## The Kohn–Sham potential of a single level and its derivative discontinuity

A quantum dot with one spin-degenerate level is small enough for its many-electron problem to be solved in closed form. The Kohn–Sham potential that reproduces its mean occupation can then be found by inversion. At zero temperature this potential jumps when the occupation passes one electron, and the jump supplies the whole addition energy.

### Premises and conventions

1. The dot has one orbital level of energy $v$, which holds at most one electron of each spin. No other level is occupied, and there is no magnetic field.
2. Two electrons on the level repel each other with a constant charging energy $U>0$. The Hamiltonian is
$$
\hat H = v\,\hat N + U\,\hat n_\uparrow \hat n_\downarrow ,\qquad \hat N=\hat n_\uparrow+\hat n_\downarrow .
$$
3. The dot exchanges electrons with a reservoir of chemical potential $\mu$ and temperature $T>0$. The coupling is so weak that the dot is described by the grand canonical ensemble of $\hat H$.
4. The Kohn–Sham system is the same level without interaction, at the same $T$ and $\mu$. Its level energy $v_s$ is chosen so that its mean occupation equals that of the interacting dot.

The Hartree-exchange-correlation potential is defined as $v_{\mathrm{Hxc}}=v_s-v$. The abbreviations used below are
$$
\beta=\frac{1}{k_BT},\qquad g=e^{-\beta U},\qquad y=e^{-\beta(v-\mu)},\qquad x=n-1 ,
$$
where $n=\langle\hat N\rangle$. Since $U>0$ and $T>0$, $0<g<1$.

### Occupation of the interacting level

The four states of the level are empty, singly occupied with either spin, and doubly occupied. Their statistical weights are $1$, $y$, $y$ and $gy^2$, so the partition function is
$$
Z=1+2y+g y^2 . \tag{1}
$$
Weighting each state with its electron number gives
$$
n=\frac{2y+2g y^2}{1+2y+g y^2}. \tag{2}
$$

Each occupation $0<n<2$ belongs to one value of $v-\mu$. To see this, differentiate $n$ with respect to $v$ at fixed $\mu$:
$$
\frac{\partial n}{\partial v}=-\beta\left(\langle \hat N^2\rangle-\langle\hat N\rangle^2\right)<0 .
$$
The variance is positive because states with different electron numbers all have positive weight. Hence $n$ falls strictly, from 2 for $v\to-\infty$ to 0 for $v\to+\infty$. The potential is therefore a function of the occupation.

To find that function, multiply (2) by its denominator and collect powers of $y$:
$$
g(2-n)y^2+2(1-n)y-n=0 .
$$
With $n=1+x$ this becomes
$$
g(1-x)y^2-2xy-(1+x)=0 .
$$
For $|x|<1$ the product of the two roots is $-(1+x)/[g(1-x)]<0$, so one root is positive and one is negative. As $y$ is an exponential, the positive root applies:
$$
y=\frac{x+s}{g(1-x)},\qquad s=\sqrt{x^2+g(1-x^2)} . \tag{3}
$$

### The Kohn–Sham level and the closed form

Without interaction $g$ is replaced by 1, and (2) reduces to $n=2y_s/(1+y_s)$ with $y_s=e^{-\beta(v_s-\mu)}$. Solving for $y_s$ gives
$$
y_s=\frac{n}{2-n}=\frac{1+x}{1-x}. \tag{4}
$$
The definitions of $y$ and $y_s$ imply $v=\mu-k_BT\ln y$ and $v_s=\mu-k_BT\ln y_s$. Subtraction gives
$$
v_{\mathrm{Hxc}}=k_BT\ln\frac{y}{y_s}.
$$
Inserting (3) and (4), the factors $1-x$ cancel. The factor $1/g$ contributes $k_BT\,\beta U=U$, so that
$$
\boxed{\,v_{\mathrm{Hxc}}(n)=U+k_BT\ln\frac{x+\sqrt{x^2+e^{-U/k_BT}(1-x^2)}}{1+x}\,,\qquad x=n-1\,} \tag{5}
$$

A second form follows from $(s+x)(s-x)=s^2-x^2=g(1-x^2)$. Replacing $x+s$ in (5) by $g(1-x^2)/(s-x)$ cancels the term $U$:
$$
v_{\mathrm{Hxc}}(n)=k_BT\ln\frac{1-x}{s-x}. \tag{6}
$$
For $x<0$ the denominator in (6) is a sum of positive terms, whereas $x+s$ in (5) is a difference of nearly equal numbers when $g\ll x^2$. Form (6) therefore suits numerical work below one electron, and form (5) suits it above.

### The potential as a functional derivative

The difference $v_s-v$ is also the derivative of an energy with respect to occupation. Let $u=v-\mu$ and $\Omega(u)=-k_BT\ln Z$. Then $d\Omega/du=n$, and the Legendre transform
$$
F(n)=\Omega(u)-un
$$
satisfies
$$
\frac{dF}{dn}=\left(\frac{d\Omega}{du}-n\right)\frac{du}{dn}-u=-(v-\mu).
$$
The same construction for the noninteracting level gives $dF_s/dn=-(v_s-\mu)$. With $E_{\mathrm{Hxc}}=F-F_s$,
$$
\frac{dE_{\mathrm{Hxc}}}{dn}=v_s-v=v_{\mathrm{Hxc}} . \tag{7}
$$
At nonzero temperature $E_{\mathrm{Hxc}}$ includes the difference between the entropy terms of the two systems, because $F$ and $F_s$ each contain one.

### Symmetry, bounds and monotonic rise

Adding (5) at $x$ and at $-x$, and using $(s+x)(s-x)=g(1-x^2)$ again, gives
$$
v_{\mathrm{Hxc}}(n)+v_{\mathrm{Hxc}}(2-n)=2U+k_BT\ln g=U . \tag{8}
$$
In particular, $v_{\mathrm{Hxc}}(1)=U/2$ at every $T>0$. Pairing $n$ with $2-n$ in the integral of (7) gives
$$
E_{\mathrm{Hxc}}(2)-E_{\mathrm{Hxc}}(0)=\int_0^2 v_{\mathrm{Hxc}}\,dn=U ,
$$
which is the interaction energy of two electrons.

For $|x|<1$, the relations $s^2-x^2=g(1-x^2)>0$ and $1-s^2=(1-g)(1-x^2)>0$ show that $|x|<s<1$. The argument of the logarithm in (6) therefore exceeds 1, so $v_{\mathrm{Hxc}}>0$. By (8) it follows that
$$
0<v_{\mathrm{Hxc}}(n)<U . \tag{9}
$$

The potential can also be inverted for the occupation. Put $w=e^{\beta v_{\mathrm{Hxc}}}$, so that (9) reads $1<w<1/g$. Equation (6) gives $s=x+(1-x)/w$. Squaring this, cancelling $x^2$ and dividing by $1-x$ leaves
$$
g(1+x)=\frac{2x}{w}+\frac{1-x}{w^2},
$$
and therefore
$$
x=\frac{g w^2-1}{2w-1-g w^2}. \tag{10}
$$
The denominator is a concave function of $w$. It is positive at both ends of the interval, with values $1-g$ and $1/g-1$, so it is positive throughout. Differentiation gives
$$
\frac{dx}{dw}=\frac{2\left[g(w-1)^2+1-g\right]}{(2w-1-g w^2)^2}>0 .
$$
Hence $v_{\mathrm{Hxc}}$ rises strictly with $n$.

### The zero-temperature limit

Take a fixed occupation below one electron, $-1<x<0$. Since $s>|x|$, the denominator of (6) obeys $s-x>2|x|$. Together with (9) this gives
$$
0<v_{\mathrm{Hxc}}(n)<k_BT\ln\frac{1+|x|}{2|x|} . \tag{11}
$$
The right-hand side vanishes as $T\to0$, and so does the potential. For $0<x<1$, the symmetry (8) turns (11) into
$$
U-k_BT\ln\frac{1+x}{2x}<v_{\mathrm{Hxc}}(n)<U ,
$$
so the potential tends to $U$. Altogether,
$$
\lim_{T\to0}v_{\mathrm{Hxc}}(n)=
\begin{cases}
0, & 0<n<1,\\
U/2, & n=1,\\
U, & 1<n<2 .
\end{cases} \tag{12}
$$

The order of limits matters. At fixed $T>0$ the potential is continuous, and the difference between its values at $1+\delta$ and $1-\delta$ vanishes as $\delta\to0$. The discontinuity arises when $T\to0$ is taken first:
$$
\Delta=\lim_{\delta\to0^+}\lim_{T\to0}\left[v_{\mathrm{Hxc}}(1+\delta)-v_{\mathrm{Hxc}}(1-\delta)\right]=U . \tag{13}
$$
If the Hartree energy is defined as $Un^2/2$, the Hartree potential $Un$ is continuous at $n=1$. The jump then belongs entirely to the exchange-correlation part.

The energy shows the same feature as a kink. As $n\to0$, both $F$ and $F_s$ vanish, so $E_{\mathrm{Hxc}}(0)=0$. The bound (9) permits the limit $T\to0$ to be taken inside the integral of (7), by dominated convergence. The result is $E_{\mathrm{Hxc}}=0$ for $n\le1$ and $E_{\mathrm{Hxc}}=U(n-1)$ for $1\le n\le2$.

### How sharp the step is at finite temperature

At $n=1$ one has $s=\sqrt g$ and $ds/dx=0$. Differentiating (5) there gives
$$
\left.\frac{dv_{\mathrm{Hxc}}}{dn}\right|_{n=1}=k_BT\left(e^{U/2k_BT}-1\right). \tag{14}
$$

A width can be defined as the interval $\delta n$ over which the potential rises from $U/4$ to $3U/4$. Let $q=e^{-U/4k_BT}$, so that $g=q^4$. The lower point has $w=1/q$, and (10) gives its distance from $n=1$ as
$$
|x|=\frac{1-q^2}{2/q-1-q^2}=\frac{q(1-q^2)}{2-q-q^3}.
$$
By (8) the upper point lies equally far on the other side. With $2-q-q^3=(1-q)(2+q+q^2)$ the width becomes
$$
\delta n=\frac{2q(1+q)}{2+q+q^2}. \tag{15}
$$
As $T\to0$, $\delta n/q\to1$, so the width closes as $e^{-U/4k_BT}$.

How does the smooth potential turn into a step as the temperature falls? The plot shows $v_{\mathrm{Hxc}}/U$ from (5) against the occupation, with $U/k_BT$ held at 1, 3 and 6. All three curves pass through $1/2$ at $n=1$; as $U/k_BT$ grows, the rise there steepens and the potential moves towards 0 below one electron and towards $U$ above it.

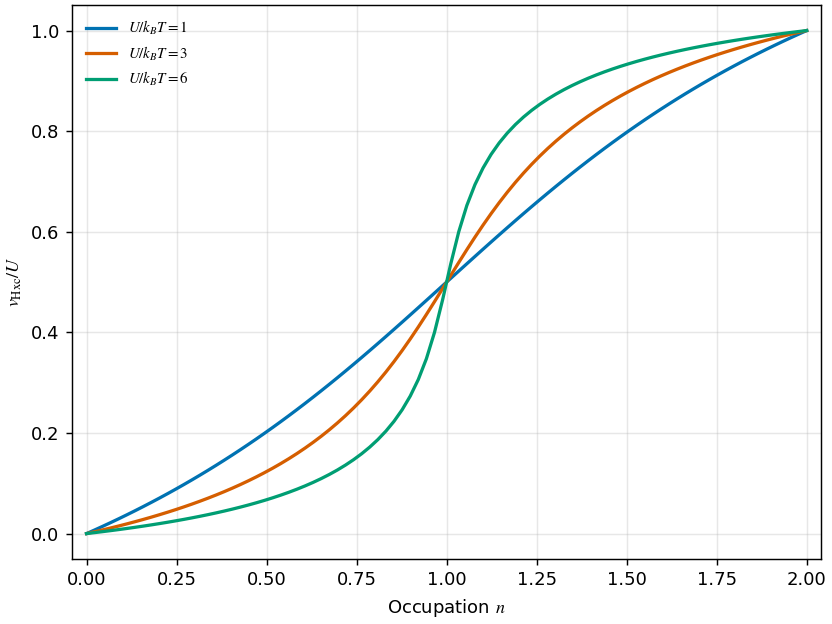

### Addition energy, Kohn–Sham gap and discontinuity

The ground-state energies for zero, one and two electrons are $E(0)=0$, $E(1)=v$ and $E(2)=2v+U$. For the dot with one electron, the ionization energy $I$ and the electron affinity $A$ are
$$
I=E(0)-E(1)=-v,\qquad A=E(1)-E(2)=-v-U .
$$
The addition energy is their difference:
$$
E_{\mathrm{add}}=I-A=U .
$$

In the Kohn–Sham system one electron half fills a spin-degenerate level. The highest occupied and the lowest unoccupied spin states then have the same energy, so the Kohn–Sham gap is $\Delta_s=0$. Combining this with (13) gives
$$
\boxed{\,E_{\mathrm{add}}=\Delta_s+\Delta=0+U\,} \tag{16}
$$
The step also places the Kohn–Sham level correctly on each side. By (12), at zero temperature $v_s=v=-I$ just below one electron, and $v_s=v+U=-A$ just above.

A finite-temperature counterpart follows from the chemical potential. Equation (4) gives
$$
\mu(n)=v+v_{\mathrm{Hxc}}(n)+k_BT\ln\frac{n}{2-n}.
$$
Let $D$ be the difference in $\mu$ between the half-integer occupations $n=3/2$ and $n=1/2$, at fixed $v$. Then
$$
D=\left[v_{\mathrm{Hxc}}\!\left(\tfrac32\right)-v_{\mathrm{Hxc}}\!\left(\tfrac12\right)\right]+2k_BT\ln3 . \tag{17}
$$
At both occupations $s=\tfrac12\sqrt{1+3g}$. Equation (3) gives $y=(1+2s)/g$ at $n=3/2$ and $y=1/(1+2s)$ at $n=1/2$. Since $\mu-v=k_BT\ln y$,
$$
D=U+2k_BT\ln\!\left(1+\sqrt{1+3e^{-U/k_BT}}\right), \tag{18}
$$
which tends to $E_{\mathrm{add}}=U$ as $T\to0$.

### Illustration: a silicon dot

Consider a silicon dot modelled by premises 1–4, with an assumed charging energy $U=$ 15 meV, at $T=$ 1 K. The thermal energy is $k_BT=$ 0.0862 meV, so $U/k_BT=$ 174 and $g=$ 2.53 × 10⁻⁷⁶.

Form (6) at $n=1/2$, symmetry at $n=1$ and form (5) at $n=3/2$ give:

| Occupation $n$ | $v_{\mathrm{Hxc}}$ (meV) |
|---|---|
| $1/2$ | 0.035 |
| $1$ | 7.500 |
| $3/2$ | 14.965 |

The slope at one electron, from (14), is 5.42 × 10³⁶ meV per electron. The central half of the step, from (15), occupies an interval $\delta n=$ 1.26 × 10⁻¹⁹.

In (17), the Hartree-exchange-correlation potential contributes 14.930 meV and the noninteracting thermal term contributes 0.189 meV. Their sum is $D=$ 15.119 meV, in agreement with (18). As $T\to0$ in this model, the thermal term vanishes and the potential step alone supplies the addition energy of 15 meV.